# Name the partner wave: lower components of hydrogen 2p

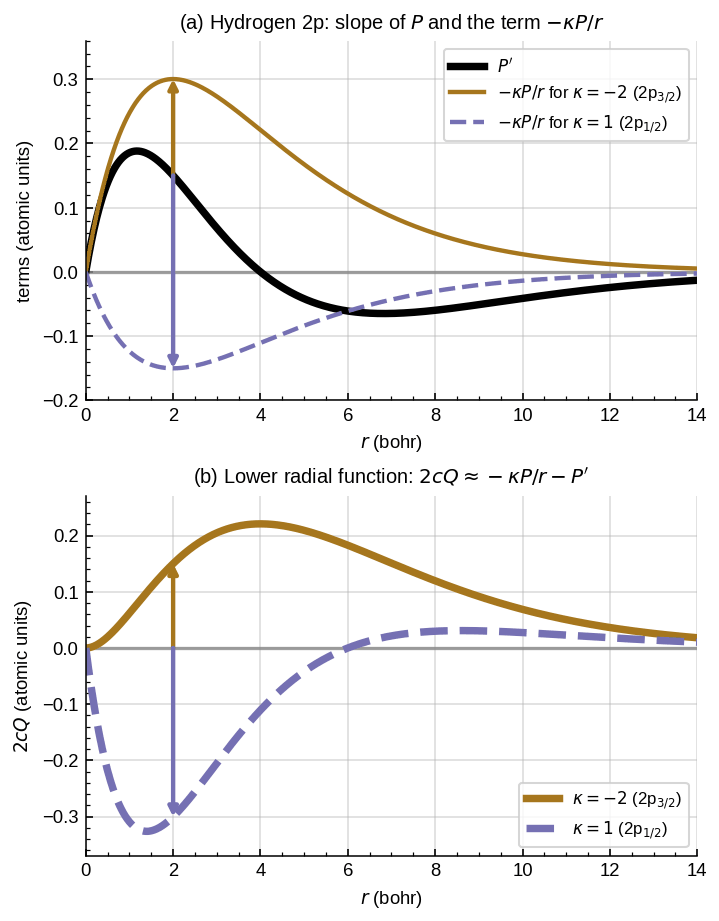

**Task.** Both 2p states have an upper component with orbital angular momentum $l=1$. The lower component of a Dirac state has $l$ one unit higher or lower, so here it is an s wave or a d wave. Decide from the shapes in panel (b) which curve is which.

The upper and lower radial functions are $P/r$ and $Q/r$. The label $\kappa$ is $-(l+1)$ for $j=l+\tfrac12$ and $l$ for $j=l-\tfrac12$, with $l$ that of the upper component. Both states are drawn with the same nonrelativistic $P\propto r^2e^{-r/2}$ for a point nucleus, and $Q$ is taken to leading order in $1/c$.

## Line of reasoning

**1. The black curve: what the states share.** The slope $P'$ knows nothing of $j$. Any difference between the lower components must come from the other term, $-\kappa P/r$.

**2. The thin curves: where spin enters.** They are one function, $P/r$, multiplied by $2$ or by $-1$. The arrows in (a) start on the black curve and end on these two, so their signed lengths are $2cQ$ at that radius. At $r=2$ bohr they are about $0.30-0.15=0.15$ and $-0.15-0.15=-0.30$. Panel (b) redraws them from zero.

**3. The left edge: the identification.** Follow the three curves of (a) into the origin. The olive one merges with the black one, while the dashed one leaves on the opposite side. Since $P\propto r^2$ there, $P'\approx 2P/r$, and the differences are

$$\kappa=-2:\quad \frac{2P}{r}-\frac{2P}{r}=0,\qquad\qquad \kappa=1:\quad -\frac{P}{r}-\frac{2P}{r}=-\frac{3P}{r}.$$

In (b), one curve therefore starts flat and the other with a finite slope. A finite slope of $Q$ means that $Q/r$ stays finite at the centre, and only a wave without angular dependence can do that continuously. **The dashed curve is the s wave; the olive curve is the d wave.** (Within roughly $1/2c^2\approx3\times10^{-5}$ bohr of the point nucleus the leading-order formula fails, far below the resolution of these axes.)

**4. The olive maximum: a d wave with an unusual power.** A function $r^ne^{-r/2}$ peaks at $r=2n$. Halve the radius of the olive maximum in (b) to get $n$. The result is one less than the $n=3$ of a d wave in a potential that is smooth at the origin. The Coulomb field is responsible: $Q$ is driven by a term $-VP/c$, and $V=-1/r$ removes one power of $r$ from the source.

The maximum also lies directly below the point where the black curve in (a) passes through zero, which is where $P$ itself peaks. In fact $2cQ=P/2$ here: the d wave has inherited the radial shape of its p-wave partner.

**5. The crossing: a node that $P$ does not have.** The dashed curve in (b) changes sign exactly where the dashed and black curves meet in (a). The condition is

$$\frac{P'}{P}=\frac2r-\frac12=-\frac1r,$$

whose solution you can check against the crossing. At that radius $P$ is falling locally like $1/r$. For the olive curve the corresponding condition is $P'/P=2/r$, which the constant $-\tfrac12$ rules out at every finite radius. So $P$ has no node for $r>0$, yet one of its two partners does.

**6. The whole of panel (b): equal weights.** At the arrows the s wave has the larger amplitude by a factor of two, hence four times the density $Q^2$. Beyond about 3 bohr the olive curve has the larger magnitude. Over all radii the two balance exactly at this order, because $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ and both states have the same $\langle p^2\rangle$:

$$\int_0^\infty(2cQ)^2\,dr=\langle p^2\rangle=\frac14,\qquad \int_0^\infty Q^2\,dr=\frac1{16c^2}\approx3.3\times10^{-6}.$$

For a given $P$, the way spin and orbital angular momentum combine to $j$ thus decides the angular type of the small component and where it sits, while its total weight at leading order is fixed by the kinetic energy alone.